# The periodic-orbit sum and the response of Morse levels

## Question

A non-rotating molecule of hydrogen process gas is modelled by

$$H=\frac{p^2}{2m}+V(x),\qquad V(x)=D\,(1-e^{-ax})^2 .$$

Here $x$ is the bond extension, taken to range over the whole real line, and $m$ is the reduced mass. Energies are counted from the minimum of $V$, so bound motion has $0<E<D$. The depth $D=$ 4.7 eV and the steepness $a=$ 2.0 Å⁻¹ are assumed values, and every result below belongs to this model. The atomic masses are given as 1.008 amu for hydrogen and 2.014 amu for deuterium; $m$ is half the atomic mass.

1. Sum the repetitions of the periodic orbit to obtain the density of states and the condition for the levels.
2. Find the Morse levels and compare them with the eigenvalues of the Schrödinger equation.
3. Express the rate at which a level moves with a parameter as an average over its orbit.
4. Each change below is made alone, starting from the hydrogen model. Predict the sign and size of the effect by reasoning, then calculate it. Use the levels $n=0$, 8 and 14, and in (e) the lowest level.

- (a) Both atoms are replaced by deuterium, with $V$ unchanged.
- (b) $D$ is multiplied by 1.1 at fixed $a$.
- (c) $a$ is multiplied by 1.1 at fixed $D$.
- (d) $D$ is multiplied by 2 at fixed curvature $V''(0)$.
- (e) A hard wall at $x=0$ confines the motion to $x>0$.
- (f) The spectrum is read with a Lorentzian resolution of half-width $\eta=$ 20 meV.

## Solution

### 1. The trace formula

Let $p=\sqrt{2m(E-V)}$ and $v=p/m$ be the magnitudes of momentum and velocity. At each bound energy a single well has one periodic orbit, with action and period

$$W(E)=2\int p\,dx,\qquad T(E)=2\int\frac{dx}{v}=\frac{dW}{dE},\tag{1}$$

where the integrals run between the turning points.

With $G=(E-H)^{-1}$, the density of states is $d(E)=-\pi^{-1}\,\mathrm{Im}\,\mathrm{Tr}\,G(E+i0)$. The premise of the method is the semiclassical Green function, which is the stationary-phase Fourier transform of the Van Vleck propagator:

$$G(x,x';E)=\frac{1}{i\hbar}\sum_{\text{paths}}\frac{\exp(iS/\hbar-i\pi\nu/2)}{\sqrt{v(x)\,v(x')}} .\tag{2}$$

The sum runs over the classical paths of energy $E$ from $x'$ to $x$, and $S$ is the action $\int p\,|dx|$ along the path. The index $\nu$ counts 1 for each smooth turning point and 2 for each reflection at a hard wall, where the wave changes sign. Its value for one full circuit is the Maslov index $\mu$. The Morse well has two smooth turning points, so $\mu=2$.

The trace is taken over the classically allowed interval, again by stationary phase. The paths from $x$ back to $x$ are of three kinds.

- The path of zero length contributes $1/(i\hbar v)$.
- Paths that return with reversed momentum have $|dS/dx|=2p\neq0$ inside the interval. Their phase has no stationary point there, and they are dropped.
- Paths that return with the initial momentum make $r\ge1$ full circuits and can start in either of two directions. They have $S=rW$ and $\nu=r\mu$, independent of $x$.

The remaining integral is $\int dx/v=T/2$. With the phase per circuit $\Phi=W/\hbar-\pi\mu/2$,

$$\mathrm{Tr}\,G=\frac{T}{2i\hbar}\Big[1+2\sum_{r=1}^{\infty}e^{ir\Phi}\Big]=\frac{T}{2\hbar}\cot\frac{\Phi}{2}.\tag{3}$$

The geometric series converges because $d\Phi/dE=T/\hbar>0$, so that $E+i0$ gives $\Phi$ a positive imaginary part. The cotangent has poles at $\Phi=2\pi n$. Near such a pole $\cot(\Phi/2)\to 2\hbar/[T(E-E_n)]$, so each residue in $E$ is 1 and each pole carries one state.

Taking the imaginary part of the series and using the Poisson formula $\sum_r e^{ir\Phi}=2\pi\sum_n\delta(\Phi-2\pi n)$ gives

$$d(E)=\frac{T}{2\pi\hbar}\sum_{r=-\infty}^{\infty}\exp\Big[ir\Big(\frac{W}{\hbar}-\frac{\pi\mu}{2}\Big)\Big]=\sum_n\delta(E-E_n),\tag{4}$$

where the levels obey the Bohr–Sommerfeld condition

$$W(E_n)=2\pi\hbar\Big(n+\frac{\mu}{4}\Big),\qquad n=0,1,2,\dots\tag{5}$$

The term $r=0$ is the mean density $T/2\pi\hbar$, and the terms $r\neq0$ gather it into peaks. Since $W$ increases with $E$, equation (5) gives a sign rule: **a change that enlarges the action at fixed energy and fixed $\mu$ lowers the level.**

### 2. The Morse levels

Define

$$\omega=a\sqrt{\frac{2D}{m}},\qquad \lambda=\frac{\sqrt{2mD}}{a\hbar}=\frac{2D}{\hbar\omega},\qquad \varepsilon=\frac{E}{D}.$$

The substitution $e^{-ax}=1+\sqrt{\varepsilon}\cos\theta$ maps the interval between the turning points onto $0\le\theta\le\pi$, and (1) becomes

$$T=\frac{2}{\omega}\int_0^{\pi}\frac{d\theta}{1+\sqrt{\varepsilon}\cos\theta}=\frac{2\pi}{\omega\sqrt{1-\varepsilon}}.\tag{6}$$

Integration over energy from $W(0)=0$ gives

$$W=2\pi\hbar\lambda\,u,\qquad u=1-\sqrt{1-\varepsilon}.\tag{7}$$

The variable $u$ is the action as a fraction of its value at dissociation. With $\mu=2$, condition (5) fixes $u=(n+\tfrac12)/\lambda$, and therefore

$$E_n=Du(2-u)=\hbar\omega\big(n+\tfrac12\big)-\frac{(\hbar\omega)^2}{4D}\big(n+\tfrac12\big)^2 .\tag{8}$$

A level is bound if $u<1$, so the number $N$ of levels is the number of integers $n\ge0$ with $n+\tfrac12<\lambda$. The period, the binding energy and the spacing are

$$T_n=\frac{2\pi}{\omega(1-u)},\qquad D-E_n=D(1-u)^2,\qquad \Delta_n=E_{n+1}-E_n=\hbar\omega\Big(1-\frac{n+1}{\lambda}\Big).$$

For the comparison, put $z=2\lambda e^{-ax}$ and $s=\lambda\sqrt{1-\varepsilon}$. The Schrödinger equation becomes

$$z^2\psi''+z\psi'+\big(\lambda z-\tfrac14z^2-s^2\big)\psi=0 .$$

Writing $\psi=z^se^{-z/2}F(z)$ turns it into Kummer's equation,

$$zF''+(2s+1-z)F'-\big(s+\tfrac12-\lambda\big)F=0 .$$

For $s>0$, the solution for which $\psi$ decays as $x\to+\infty$, that is as $z\to0$, is

$$F={}_1F_1\big(s+\tfrac12-\lambda;\,2s+1;\,z\big).\tag{9}$$

At large $z$ this function grows as $e^z$ times a power, and $\psi$ diverges, unless the series terminates. Termination requires $s+\tfrac12-\lambda=-n$, which is $u=(n+\tfrac12)/\lambda$ again. **The poles (8) coincide with the Schrödinger eigenvalues of the Morse well on the whole line.** For a harmonic well, $W=2\pi E/\omega$ and (5) give $\hbar\omega(n+\tfrac12)$, which is also the Schrödinger spectrum.

The hydrogen model has $\lambda=$ 16.83, $\hbar\omega=$ 558 meV and $N=$ 17.

| $n$ | $u$ | $E_n$ (eV) | $T_n$ (fs) |
|---|---|---|---|
| 0 | 0.0297 | 0.275 | 7.63 |
| 8 | 0.505 | 3.55 | 15.0 |
| 14 | 0.861 | 4.61 | 53.4 |

### 3. The response of a level

Let $q$ be a parameter of $H$ whose variation leaves $\mu$ unchanged. The right side of (5) is then constant, so $T\,dE_n+(\partial W/\partial q)_E\,dq=0$. Differentiating $H=E$ at fixed $x$ and $E$ gives $v\,\partial p/\partial q=-\partial H/\partial q$. The motion of the turning points adds nothing to $\partial W/\partial q$, because $p$ vanishes there. With $dt=dx/v$,

$$\frac{dE_n}{dq}=-\frac1T\Big(\frac{\partial W}{\partial q}\Big)_E=\Big\langle\frac{\partial H}{\partial q}\Big\rangle,\tag{10}$$

where the brackets denote the time average over the orbit of energy $E_n$.

The kinetic energy is $K=pv/2$, so its average is $W/2T$. Equations (6) to (8) give

$$\langle K\rangle=Du(1-u),\qquad \langle V\rangle=E_n-\langle K\rangle=Du .$$

The three parameters enter through $m\,\partial H/\partial m=-K$, $D\,\partial H/\partial D=V$ and $a\,\partial H/\partial a=xV'(x)$. The virial theorem for bounded motion gives $\langle xV'\rangle=2\langle K\rangle$. Hence

$$\frac{\partial E_n}{\partial\ln m}=-Du(1-u),\qquad \frac{\partial E_n}{\partial\ln D}=Du,\qquad \frac{\partial E_n}{\partial\ln a}=2Du(1-u).\tag{11}$$

When a parameter is multiplied by $f$, the shift $\delta E_n$ is the integral of its slope over an interval of length $\ln f$. In what follows, the **estimate** is the initial slope times $\ln f$. The **calculated** shift is the difference of two values of (8), for a level that is bound before and after the change.

### 4(a). Deuterium in place of hydrogen

**Reasoning.** At fixed energy the turning points stay where they are, while the momentum at each point grows as $\sqrt m$. The action grows, so every level falls. The mass ratio is $f=$ 1.998, and the estimate is $-Du(1-u)\ln f$. The factor $u(1-u)$ peaks at $u=\tfrac12$, so of the three levels $n=8$ should fall farthest. Since $\lambda\propto\sqrt m$, the number of levels should grow by a factor near 1.41.

**Calculation.** The depth is unchanged and $u$ becomes $\kappa u$, with $\kappa=f^{-1/2}$. Equation (8) gives

$$\delta E_n=Du\,(\kappa-1)\,\big[2-(1+\kappa)u\big].\tag{12}$$

| $n$ | estimate (meV) | calculated (meV) |
|---|---|---|
| 0 | -93.8 | -79.6 |
| 8 | -813.2 | -790.0 |
| 14 | -388.3 | -626.7 |

All three shifts are negative, and that of $n=8$ is the largest in magnitude. For $n=0$ the growing mass carries $u$ away from $\tfrac12$, so the slope weakens along the way and the estimate overstates the fall. For $n=14$ it carries $u$ toward $\tfrac12$, ending at 0.609, so the slope strengthens and the estimate understates the fall.

The number of levels rises from 17 to 24. The dissociation energy $D-E_0$ of the model rises from 4.425 eV to 4.505 eV.

### 4(b). A deeper well at fixed steepness

**Reasoning.** The potential rises at every $x\neq0$. At fixed energy the orbit is shorter and the momentum at each of its points with $x\neq0$ is smaller. The action shrinks, and every level rises relative to the minimum. The estimate $Du\ln f$ is proportional to $n+\tfrac12$, so the highest level should move most. The threshold rises with slope $D$, which exceeds the slope $Du$ of any bound level. Each level should therefore become more strongly bound although its energy increases.

**Calculation.** Now $D\to fD$ and $u\to u/\sqrt f$. The quadratic term $Du^2$ of (8) is unchanged, and

$$\delta E_n=2Du\,(\sqrt f-1)=(\sqrt f-1)\,\hbar\omega\big(n+\tfrac12\big).$$

| $n$ | estimate (meV) | calculated (meV) |
|---|---|---|
| 0 | 13.3 | 13.6 |
| 8 | 226.2 | 231.7 |
| 14 | 385.9 | 395.2 |

Every spacing grows by the same amount, $(\sqrt f-1)\hbar\omega=$ 27.3 meV. The binding energy becomes $D(\sqrt f-u)^2$, which exceeds $D(1-u)^2$ as predicted. For $n=14$ it goes from 90.3 meV to 165 meV. The well now holds 18 levels.

### 4(c). A narrower well at fixed depth

**Reasoning.** The potential is a function of $ax$, so at fixed energy the orbit is compressed in $x$ with its range of momenta unchanged. The action falls as $1/a$ and every level rises, by the estimate $2Du(1-u)\ln f$. The shift increases with $n$ in the lower part of the ladder and decreases in the upper part. The low spacings should therefore widen and the high spacings should narrow. Since $\lambda\propto1/a$, levels should be lost at the threshold.

**Calculation.** Equation (12) applies with $\kappa=f$.

| $n$ | estimate (meV) | calculated (meV) |
|---|---|---|
| 0 | 25.8 | 27.1 |
| 8 | 224.0 | 223.0 |
| 14 | 107.0 | 77.3 |

With $\omega\to f\omega$ and $\lambda\to\lambda/f$, the spacings change by

$$\delta\Delta_n=(f-1)\,\hbar\omega\Big[1-\frac{(f+1)(n+1)}{\lambda}\Big].$$

The sign reverses where $n+1$ passes $\lambda/(f+1)=$ 8.02. The lowest spacing changes by 48.9 meV, and the spacing between levels 13 and 14 changes by −41.7 meV. The number of levels falls to 15.

At fixed $E$ and $D$ the action is proportional to $\sqrt m/a$. Multiplying the mass by $f^2$ would therefore undo this change for every level.

### 4(d). A deeper well at fixed curvature

**Reasoning.** The curvature is $V''(0)=2Da^2=m\omega^2$, so $D\to fD$ must be accompanied by $a\to a/\sqrt f$. The greater depth raises the levels and the greater width lowers them. The slopes (11) decide between the two effects:

$$\frac{dE_n}{d\ln D}\bigg|_{\omega}=Du-\tfrac12\cdot2Du(1-u)=Du^2>0 .$$

The terms linear in $u$ cancel. Every level should rise, by the estimate $Du^2\ln f$, which is proportional to $(n+\tfrac12)^2$.

**Calculation.** In (8) the harmonic term is unchanged and the quadratic term is divided by $f$, so

$$\delta E_n=Du^2\Big(1-\frac1f\Big).$$

| $n$ | estimate (meV) | calculated (meV) |
|---|---|---|
| 0 | 2.9 | 2.1 |
| 8 | 830.7 | 599.2 |
| 14 | 2417.4 | 1743.8 |

The ratio of calculated shift to estimate is $(1-1/f)/\ln f=$ 0.721 for every level. It is below 1 because the slope $Du^2$ falls as $1/D$ along the way. The parameter $\lambda$ is multiplied by $f$, and the well holds 34 levels. As $f\to\infty$ the shift tends to $Du^2$, which restores the harmonic ladder.

The calculated shifts of changes (a) to (d) are compared in the plot, with $n$ treated as continuous and with $f=$ 1.998, 1.1, 1.1 and 2 respectively, each applied alone to the hydrogen model. Only deuterium lowers the levels. The shifts (a) and (c) are largest in magnitude partway up the ladder, where $u=1/(1+\kappa)$ by (12), whereas (b) grows linearly and (d) quadratically with $n+\tfrac12$.

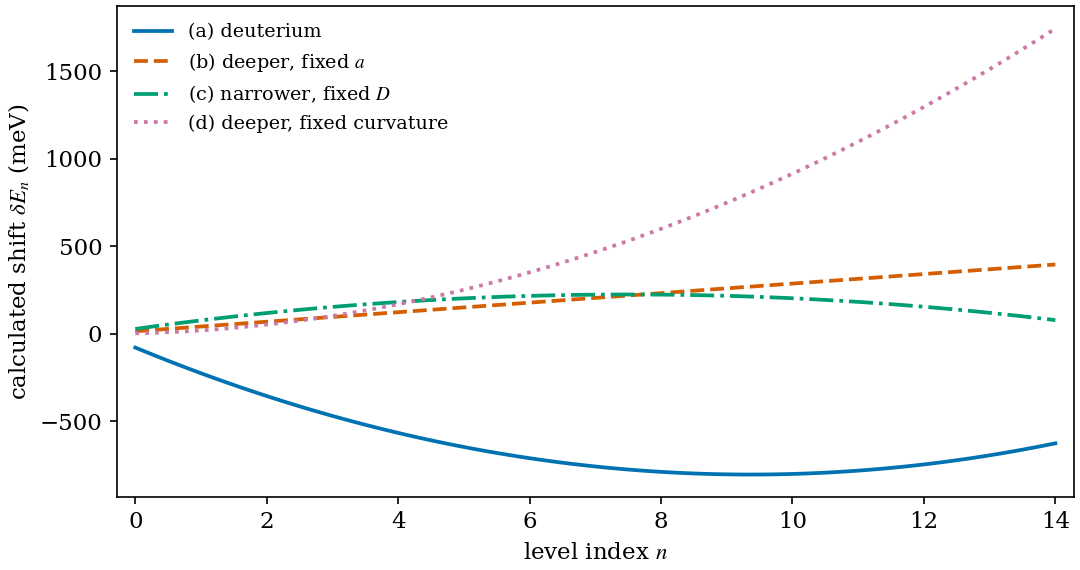

### 4(e). A hard wall at the minimum

**Reasoning.** The orbit keeps its outer part, of action $W_+<W$. One smooth turning point is replaced by a hard wall, so $\mu=3$ and (5) reads

$$W_+(E_n^+)=2\pi\hbar\big(n+\tfrac34\big).$$

The smaller action and the larger index both raise the level, so $E_0^+>E_0$.

If the outer part carried half the action, the condition for $n=0$ would be $W=2\pi\hbar\cdot\tfrac32$, which is the condition for the old level $E_1$. In the Morse well $V(x)<V(-x)$ for $x>0$, so the outer part carries more than half, and the sign rule puts the new level below $E_1$. The predicted rise is thus positive and smaller than $\Delta_0=$ 525 meV. It reaches $\Delta_0$ in the harmonic limit, where the well is symmetric.

**Calculation.** The region $x>0$ corresponds to $\pi/2<\theta\le\pi$ in (6). With $\sqrt\varepsilon=\sin\beta$ and $0<\beta<\pi/2$, the period is

$$T_+=\frac{2}{\omega}\int_{\pi/2}^{\pi}\frac{d\theta}{1+\sin\beta\cos\theta}=\frac{\pi+2\beta}{\omega\cos\beta}.$$

Integrating with $dE=2D\sin\beta\cos\beta\,d\beta$ gives

$$W_+=\hbar\lambda\,\big[\pi(1-\cos\beta)+2(\sin\beta-\beta\cos\beta)\big].$$

The first term is $W/2$, and the second is the positive excess of the outer part. Setting $W_+=3\pi\hbar/2$ yields $\beta=$ 0.393 and $E_0^+=$ 691 meV. The rise is 416 meV, a fraction 0.791 of $\Delta_0$, inside the predicted bounds.

At the threshold, $\beta=\pi/2$ and $W_+=\hbar\lambda(\pi+2)$. The poles below it satisfy $n+\tfrac34<\lambda(\tfrac12+\tfrac1\pi)$, and there are 14 of them.

The Schrödinger problem with the wall requires the function (9) to vanish at $z=2\lambda$. By the min–max principle the wall raises each eigenvalue, so a root between $E_0$ and $E_1$ is the lowest level. This root lies at 688 meV. The semiclassical pole differs from it by 2.7 meV, less than 1 % of the level's energy. The coincidence proved in part 2 therefore does not carry over to the well with a wall.

### 4(f). Finite resolution

**Reasoning.** Evaluating the trace at $E+i\eta$ turns each pole of unit residue into a Lorentzian of half-width $\eta$. Take the phase to first order in $\eta$, and keep the prefactor $T$ at its value for real $E$. Then

$$\Phi\to\Phi+ig,\qquad g=\frac{\eta T}{\hbar},$$

and each circuit costs a factor $e^{-g}$. Repetitions up to about $1/g$ survive. The period grows as $1/(1-u)$, so the peaks should fade first at the top of the well.

At $n=0$ and $n=8$ the exponent is below 1, so repetitions survive to build distinct peaks. At $n=14$ it exceeds 1. Keeping the terms $r=0,\pm1$ there predicts a cosine modulation of the mean density with relative amplitude $2e^{-g}=$ 0.394.

**Calculation.** The damped form of (4) consists of two geometric series, whose sum is

$$d_\eta(E)=\frac{T}{2\pi\hbar}\sum_{r=-\infty}^{\infty}e^{-|r|g}\,e^{ir\Phi}=\frac{T}{2\pi\hbar}\,\frac{\sinh g}{\cosh g-\cos\Phi}.$$

At fixed $g$ the last factor averages to 1 over a period of $\Phi$, so the mean density is preserved. Its maxima lie at $\Phi=2\pi n$ and its minima halfway between. Define the contrast $C$ as the difference of the maximum and minimum of this factor divided by their sum, at fixed $g$. The extreme values are $\sinh g/(\cosh g\mp1)$, so

$$C=\frac{1}{\cosh g}.$$

| $n$ | $g$ | $e^{-g}$ | $C$ |
|---|---|---|---|
| 0 | 0.232 | 0.793 | 0.974 |
| 8 | 0.455 | 0.635 | 0.905 |
| 14 | 1.62 | 0.197 | 0.380 |

At $n=14$ the first-order exponent $g$ agrees to within 1 % with $\mathrm{Im}\,\Phi$ obtained from (7) at complex energy, and the prediction from a single repetition differs from $C$ by 3.9 % of $C$. The contrast falls from 1 at $\eta=0$ for all three levels. It falls most for $n=14$, whose period is 7.00 times that of the ground level.